# How hot does a reacting deposit get? The Lewis-number correction

Argon carrying a little ClF₃ flows over a silicon carbide deposit. The ClF₃ is consumed at the surface and releases heat there. The solid behind the surface is thermally insulated, so the heat must leave through the gas. The surface temperature $T_s$ then follows from a competition: diffusion brings reactant in, conduction takes heat out.

The result to be derived is

$$T_s-T_g=\Delta T_{ad}\,Le^{-2/3},\qquad \Delta T_{ad}=\frac{(-\Delta H)\,c_g}{\rho c_p},\qquad Le=\frac{\alpha}{D}.$$

Here $T_g$ and $c_g$ are the temperature and the molar ClF₃ concentration of the oncoming gas. $\Delta H<0$ is the reaction enthalpy per mole of ClF₃ consumed, $\rho$ the mass density of the gas, $c_p$ its specific heat per mass, $\alpha$ its thermal diffusivity and $D$ the diffusivity of ClF₃ in it. The Lewis number is defined as thermal diffusivity over mass diffusivity.

The quantity $\Delta T_{ad}$ is the temperature rise of a gas parcel that keeps, at constant pressure, all the heat its own ClF₃ can release: $\rho c_p\,\Delta T_{ad}=(-\Delta H)c_g$.

> **Predict.** Suppose $D$ is smaller than $\alpha$. Is the surface warmer or cooler than $T_g+\Delta T_{ad}$? Write down your guess and a reason.

## The shared model

Let $x$ run along the surface in the flow direction, starting at the leading edge of the deposit, and let $y$ point from the surface into the gas. Close to a surface without slip, take the velocity parallel to it as

$$u=\gamma(x)\,y,\qquad \gamma>0,$$

where $\gamma$ is the wall shear rate. For constant density, continuity, $\partial_xu+\partial_yv=0$, with $v=0$ at the wall, gives $v=-\tfrac12\gamma'(x)\,y^2$.

Use two variables that vanish in the oncoming gas: the reactant deficit $w=c_g-c$ and the excess temperature $\theta=T-T_g$. With diffusion along $x$ neglected, they obey

$$u\,\partial_xw+v\,\partial_yw=D\,\partial_y^2w,\qquad u\,\partial_x\theta+v\,\partial_y\theta=\alpha\,\partial_y^2\theta.$$

**Boundary conditions.** Both variables vanish at the inlet and far from the wall. Transport-limited consumption means that $c=0$ at the surface, so $w(x,0)=c_g$.

> **Predict.** One condition is missing, the one for $\theta$ at the wall. What does thermal insulation imply? Watch the signs.

The molar flux of ClF₃ into the surface is $N=D\,\partial_yc|_0=-D\,\partial_yw|_0$. The heat conducted into the gas is $-\rho c_p\alpha\,\partial_y\theta|_0$. With no other path for the heat, the two are tied together at every $x$:

$$-\rho c_p\,\alpha\,\partial_y\theta\big|_0=(-\Delta H)\,N=-(-\Delta H)\,D\,\partial_yw\big|_0 .$$

Notice that $T_s$ has not been prescribed. It has to come out of the solution.

**Why finding one solution is enough.** Suppose two temperature fields satisfied these conditions, and call their difference $\delta$. Then $\partial_y\delta=0$ at the wall. Multiply the equation for $\delta$ by $\delta$, use continuity, and integrate over $y$, for fields that fall off faster than any power of $y$:

$$\frac{d}{dx}\int_0^\infty \tfrac12u\,\delta^2\,dy=-\alpha\int_0^\infty(\partial_y\delta)^2\,dy\le0 .$$

The integral on the left starts at zero, cannot be negative and cannot grow. Hence it stays zero, and $\delta=0$. The same argument works for $w$, where $\delta$ itself vanishes at the wall. Any pair of fields that meets all conditions is therefore the solution.

## Route 1: solve both layers and compare transfer coefficients

Take a uniform shear rate, so that $\gamma$ is constant and $v=0$. Mass and heat then obey the same equation with different diffusivities. Solve it once for a general diffusivity $\kappa$ and a scalar $\phi$ that equals 1 at the wall and 0 far away:

$$\gamma y\,\partial_x\phi=\kappa\,\partial_y^2\phi .$$

> **Predict.** Balance the two sides for a layer of thickness $\ell$ at distance $x$. How does $\ell$ depend on $\kappa$?

The balance $\gamma\ell/x\sim\kappa/\ell^2$ gives $\ell\sim(\kappa x/\gamma)^{1/3}$. This suggests the similarity variable

$$\eta=y\left(\frac{\gamma}{9\kappa x}\right)^{1/3},\qquad \partial_x\eta=-\frac{\eta}{3x}.$$

**Step 1: reduce the equation.** With $\phi=\phi(\eta)$, the left side is $-\gamma y\,\eta\,\phi'/(3x)$. The right side is $\kappa\,(\gamma/9\kappa x)^{2/3}\phi''$. Replace $y$ by $\eta\,(9\kappa x/\gamma)^{1/3}$ and collect factors:

$$\phi''+3\eta^2\phi'=0 .$$

**Step 2: integrate.** The first integration gives $\phi'=-C\,e^{-\eta^3}$. The fall from 1 to 0 fixes $C$:

$$C\int_0^\infty e^{-t^3}dt=1,\qquad \int_0^\infty e^{-t^3}dt=\Gamma(4/3),$$

where $\Gamma$ is the gamma function. Hence $\phi'(0)=-1/\Gamma(4/3)$.

**Step 3: form the transfer coefficient.** Define $k_\kappa=-\kappa\,\partial_y\phi|_0$, which has the dimension of a velocity.

> **Predict.** The diffusivity enters $k_\kappa$ once in front and once through the layer thickness. Which net power remains?

$$k_\kappa=\frac{\kappa}{\Gamma(4/3)}\left(\frac{\gamma}{9\kappa x}\right)^{1/3}
=\frac{\kappa^{2/3}}{\Gamma(4/3)}\left(\frac{\gamma}{9x}\right)^{1/3}.$$

The power is $1-\tfrac13=\tfrac23$. A more diffusive quantity crosses a given layer faster, but it also makes its own layer thicker.

**Step 4: close the heat balance.** The deficit is $w=c_g\phi$ with $\kappa=D$, so $N=k_Dc_g$. For the temperature, try a uniform surface value: $\theta=(T_s-T_g)\phi$ with $\kappa=\alpha$. The wall condition becomes

$$\rho c_p\,k_\alpha\,(T_s-T_g)=(-\Delta H)\,k_D\,c_g .$$

Both coefficients carry the same factor $(\gamma/9x)^{1/3}$. It cancels, so one value of $T_s$ satisfies the balance at every $x$, and the trial is a solution:

$$T_s-T_g=\frac{(-\Delta H)c_g}{\rho c_p}\,\frac{k_D}{k_\alpha}
=\Delta T_{ad}\left(\frac D\alpha\right)^{2/3}=\Delta T_{ad}\,Le^{-2/3}.$$

In terms of the heat transfer coefficient $h=\rho c_pk_\alpha$ and the mass transfer coefficient $k_D$, Step 3 reads $h/(\rho c_pk_D)=Le^{2/3}$. This is the heat and mass transfer analogy for this flow.

> **Check yourself.** A quick argument gives heat and mass a common layer of thickness $\ell$, with $k_\kappa=\kappa/\ell$. Which exponent results, and what repairs it?

The common layer gives $T_s-T_g=\Delta T_{ad}Le^{-1}$. In the shear flow the thermal layer is thicker than the concentration layer by the factor $Le^{1/3}$. That raises the resistance to heat removal by the same factor, and $Le^{-1}\,Le^{1/3}=Le^{-2/3}$.

## Route 2: stretch one field into the other

This route solves no differential equation. It builds the temperature field out of the concentration field, and the shear rate $\gamma(x)$ may now vary along the surface.

> **Predict.** If you had a picture of the deficit $w(x,y)$, what would you do to it to get a picture of $\theta(x,y)$?

Stretch it normal to the wall and relabel the scale:

$$\theta(x,y)=A\,w(x,Y),\qquad Y=\frac y\lambda,$$

with constants $A$ and $\lambda$ to be found.

**Step 1: find the stretch.** Insert this form into the left side of the heat equation, with $y=\lambda Y$:

$$\gamma y\,\partial_x\theta-\tfrac12\gamma'y^2\,\partial_y\theta
=\lambda A\left[\gamma Y\,\partial_xw-\tfrac12\gamma'Y^2\,\partial_Yw\right]
=\lambda A\,D\,\partial_Y^2w .$$

The last equality is the mass equation written at height $Y$. The right side of the heat equation is

$$\alpha\,\partial_y^2\theta=\frac{\alpha A}{\lambda^2}\,\partial_Y^2w .$$

The two sides agree if

$$\lambda^3=\frac\alpha D=Le .$$

Both velocity terms acquired the same factor $\lambda$. That is why a varying $\gamma(x)$ does no harm.

**Step 2: find the amplitude.** The stretched field vanishes at the inlet and far away because $w$ does. The wall condition remains. Since $\partial_y\theta|_0=(A/\lambda)\,\partial_Yw|_0$,

$$\rho c_p\,\alpha\,\frac A\lambda=(-\Delta H)\,D
\quad\Longrightarrow\quad
A=\frac{-\Delta H}{\rho c_p}\,\frac{\lambda}{Le}=\frac{-\Delta H}{\rho c_p}\,Le^{-2/3}.$$

The unknown wall gradient has cancelled.

**Step 3: read off the surface temperature.** At the wall $w=c_g$ for every $x$, so

$$T_s-T_g=A\,c_g=\Delta T_{ad}\,Le^{-2/3}.$$

The surface temperature is uniform even where the shear rate or the local reaction rate varies.

### A heat budget that explains the sign

Integrate the two transport equations over $y$ and then along $x$. The excess heat carried past a given $x$ equals the heat released upstream:

$$\rho c_p\int_0^\infty u\,\theta\,dy=(-\Delta H)\int_0^\infty u\,w\,dy .$$

> **Predict.** Insert the stretched field. How many powers of $\lambda$ does the left integral gain?

Two: one from $dy=\lambda\,dY$ and one from $u=\gamma\lambda Y$. Hence $\rho c_pA\lambda^2=-\Delta H$, which again gives $A\propto Le^{-2/3}$. For $D<\alpha$ the released heat is spread over a layer thicker than the one that supplied the reactant, and that layer carries more flow. The peak at the wall must then be lower than $\Delta T_{ad}$. For $D>\alpha$ the argument reverses and the surface is hotter than $T_g+\Delta T_{ad}$.

The temperature profile that starts lower at the wall reaches farther into the gas. The figure shows $\theta/\Delta T_{ad}$ for assumed Lewis numbers of 2 and 0.5, together with the deficit $w/c_g$, against the distance from the wall in units of $(9Dx/\gamma)^{1/3}$ for a uniform shear rate. At the wall the deficit curve starts at 1, between the two temperature curves.

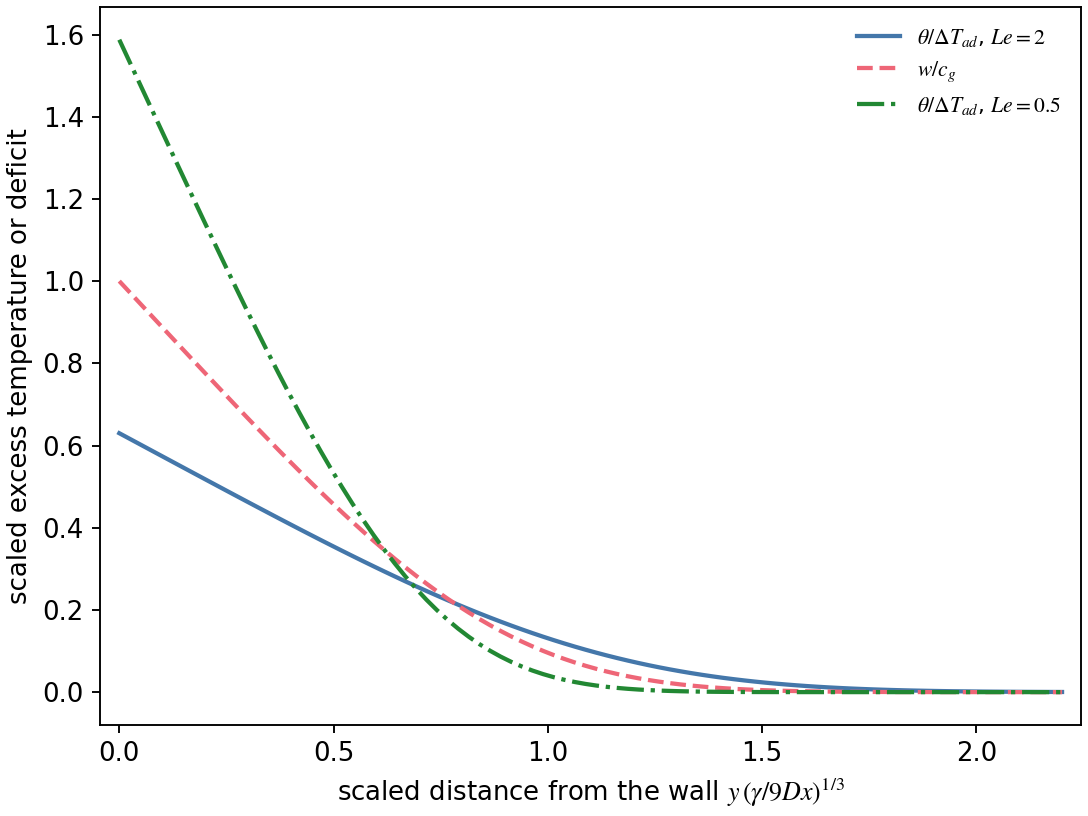

### A test in a different flow

Let the gas spread from a stagnation line at $x=0$, with $\gamma=bx$ and constant $b>0$. Then $u=bxy$ and $v=-\tfrac12by^2$. Fields that depend on $y$ alone satisfy $-\tfrac12by^2w'=Dw''$, so $w'\propto e^{-by^3/(6D)}$. Define

$$I_\kappa=\int_0^\infty e^{-by^3/(6\kappa)}\,dy .$$

The deficit falls by $c_g$ across the layer, so $N=Dc_g/I_D$. The temperature profile has the corresponding form with $\alpha$, so the conducted heat flux is $\rho c_p\alpha(T_s-T_g)/I_\alpha$. Equating it to $(-\Delta H)N$ gives

$$T_s-T_g=\Delta T_{ad}\,\frac D\alpha\,\frac{I_\alpha}{I_D}.$$

> **Predict.** Substitute $t=y\,(b/6\kappa)^{1/3}$ in the integral. What is $I_\alpha/I_D$?

It is $(\alpha/D)^{1/3}$, and the factor $Le^{-2/3}$ returns.

## What each route assumes

**Both routes** use these premises:

- The flow is steady, and the gas has constant $\rho$, $c_p$, $\alpha$ and $D$.
- ClF₃ is dilute: the heat carried by interdiffusing species and the net gas flow created by the reaction are neglected.
- ClF₃ reacts at the surface and not in the gas, fast enough that $c=0$ there.
- The heat leaves by conduction into the gas. Radiation, heat loss into the solid and viscous heating are left out.
- The tangential velocity is linear in $y$ throughout both layers, and diffusion along the flow is neglected.
- The heated and reacting regions begin at the same place.

**Route 1** also assumes a uniform shear rate. In return it delivers the transfer coefficients themselves, including their dependence on $x$. It tries a uniform $T_s$ and justifies it by satisfying the local balance.

**Route 2** allows any positive $\gamma(x)$ for which the stated boundary-layer problem has a solution. It needs the same velocity law in both equations and the same type of inlet condition. It yields the surface temperature without yielding the reaction rate.

## Put numbers in

Consider a model gas at 700 K and 100 kPa with a ClF₃ mole fraction $X$ of 0.1 percent. The assumed heat release $-\Delta H$ is 700 kJ per mole of ClF₃ consumed. The assumed diffusivities are $\alpha=$ 1.0 cm²/s and $D=$ 0.5 cm²/s. The temperatures below therefore belong to this model.

> **Predict.** For ideal argon, does $\Delta T_{ad}$ depend on the pressure at fixed $X$?

With $c_g=Xp/(RT_g)$ and, for a monatomic ideal gas, $\rho c_p=\tfrac52p/T_g$,

$$\Delta T_{ad}=\frac{X(-\Delta H)}{\tfrac52R}.$$

Pressure and temperature cancel at fixed $X$ and $\Delta H$. The value is 33.7 K.

The Lewis number is 2, and the correction factor $Le^{-2/3}$ is 0.630. The surface rise is 21.2 K, which puts the surface at 721.2 K. The thermal layer is 1.26 times as thick as the concentration layer.

Now vary $D$ alone, with two further assumed values:

| $D$ (cm²/s) | $Le$ | $T_s-T_g$ (K) |
|---|---|---|
| 0.5 | 2 | 21.2 |
| 1.0 | 1 | 33.7 |
| 2.0 | 0.500 | 53.5 |

The first row lies below $\Delta T_{ad}$, the second equals it, and the third exceeds it.

**Last exercise.** In the same model gas, with $D$ now unknown, a made-up reading gives a surface rise of 25 K. Find $D$.

> **Predict.** Is $D$ above or below $\alpha$? Decide before calculating.

The reading lies below $\Delta T_{ad}$, so $D<\alpha$. Solving the result for $D$ gives

$$D=\alpha\left(\frac{T_s-T_g}{\Delta T_{ad}}\right)^{3/2},$$

which is 0.640 cm²/s.